# Reading released magnetic energy from a power plot

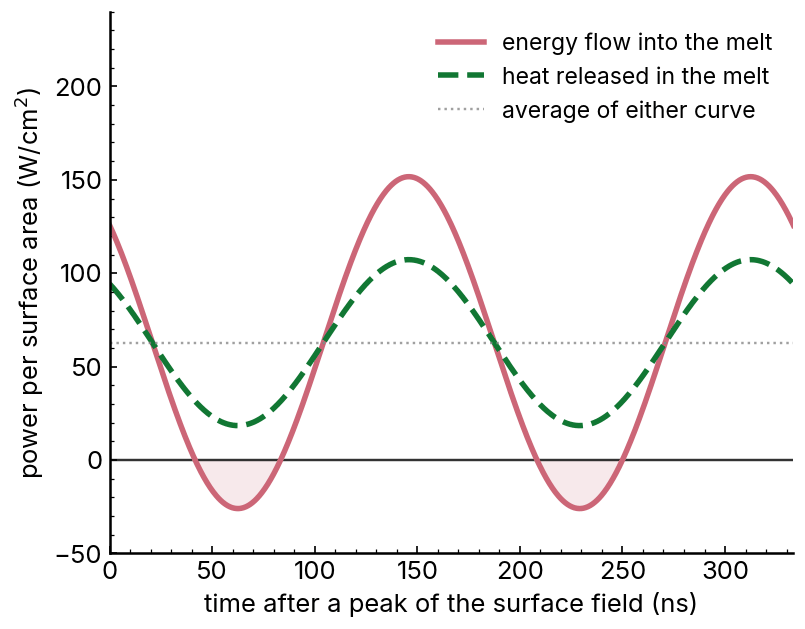

**Question**

These curves are calculated for molten silicon under a 3 MHz induction coil. I need the magnetic energy that the field inside the melt gives up each time it weakens. Is that the shaded area?

**Answer**

No. Many people expect this, but the shaded area counts only the energy that goes back out through the surface. The weakening field also pays for heat in the melt, and that part never crosses the surface.

Energy conservation tells you which area to take:

$$\frac{dW}{dt}=P_{\rm in}-P_{\rm heat},$$

where $W$ is the magnetic energy in the melt per surface area, $P_{\rm in}$ the salmon curve and $P_{\rm heat}$ the green one. The field loses energy whenever green lies above salmon. This starts at the first crossing, well before the shading begins, and lasts until the second.

Both curves are sinusoids about the same average and in step, so their gap is a half sine wave between those crossings. Read the gap $G$ at the troughs and the time $\Delta t$ between the crossings. Then

$$\Delta W=\frac{2}{\pi}\,G\,\Delta t .$$

Since 1 W/cm² × 1 ns = 1 nJ/cm², you should get about 2.4 µJ/cm².

For comparison, treat one shaded lobe as a parabola: two thirds of its depth times its width gives about 0.7 µJ/cm². So only some 30% of the released energy returns towards the coil. The rest becomes heat on the spot.

Two points before you use the number:

- $\Delta W$ is a swing, not the whole stored energy. Deeper layers lag behind the surface, so the field is never zero at all depths at once. The same lag in the current keeps the green troughs above zero.
- The curves assume a flat, deep melt and a rough peak surface field of $2\times10^4$ A/m. Both energies scale with the square of that field, so the 30% survives a better value, but the microjoules don't.